Claim: the green curve B is plain diffusion without a field. With no field, a constant current requires a density linear in position, and on a logarithmic axis such a line climbs steeply at the low end and flattens towards the high end, as B does.

The curves are model electron profiles at 300 K between two mesh nodes with fixed densities. Each has its own constant current and its own prescribed, uniform field.

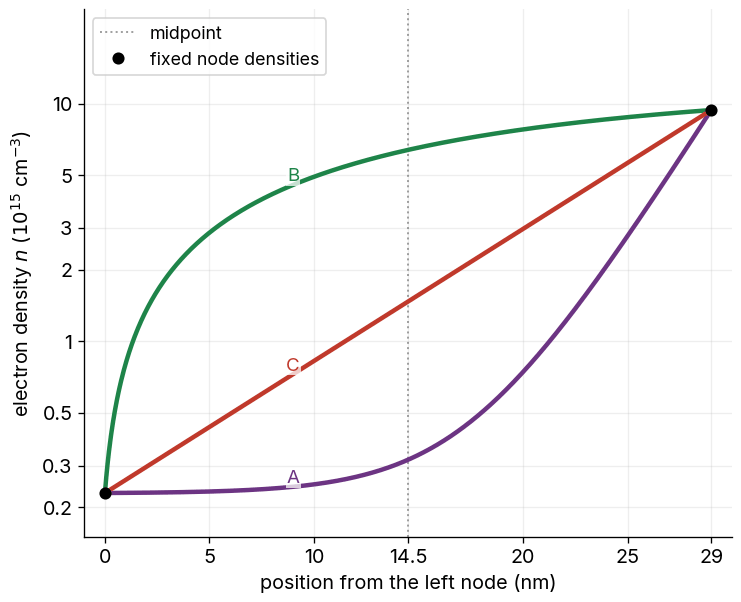

The dotted line decides. A field-free profile would cross it at the arithmetic mean of the two node densities, $(0.23+9.4)/2\approx4.8$ in the units of the axis, just below the tick at 5. B crosses clearly above that tick, so a field is present, and the height of the crossing gives its size.

Let $n_a$ and $n_b$ be the left and right node densities, $n_m$ the density at the midpoint, $V_t=25.85$ mV the thermal voltage and $U$ the electrostatic potential at the right node minus that at the left. For constant drift-diffusion current in a uniform field, the profile is a constant plus an exponential in position, which gives

$$U=2V_t\ln\frac{n_b-n_m}{n_m-n_a}.$$

Put in the green crossing, read from the axis, and $U$ comes out near $-37$ mV; a reading error of 0.2 units moves it by about 5 mV. The potential falls to the right, so the field drives electrons leftwards, the way they already diffuse. The mobility has dropped out: the shape fixes the potential step, while the absolute current would still need the mobility.

What B's bend does establish is the sign of the current. With $J$ the current density, positive to the right, $D$ the diffusion coefficient, $q$ the elementary charge and $h$ the node spacing,

$$\frac{d\ln n}{dx}=\frac{U}{V_t h}+\frac{J}{qDn}.$$

Where $n$ rises to the right, a positive $J$ makes the logarithmic slope decrease, a negative $J$ makes it increase, and zero current leaves it constant. The straight red line C is therefore the zero-current case, with $U=V_t\ln(n_b/n_a)\approx96$ mV. Every step below that value bends the profile the way B bends, whether $U$ is negative, zero or moderately positive.

The misreading would be costly for the current. With $d=U/V_t\approx-1.43$, the ratio of B's current to the field-free one is

$$\frac{d}{e^{d}-1}-\frac{n_a d}{n_b-n_a}\approx1.9.$$

Calling B pure diffusion would miss nearly half of its current.

Run time: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
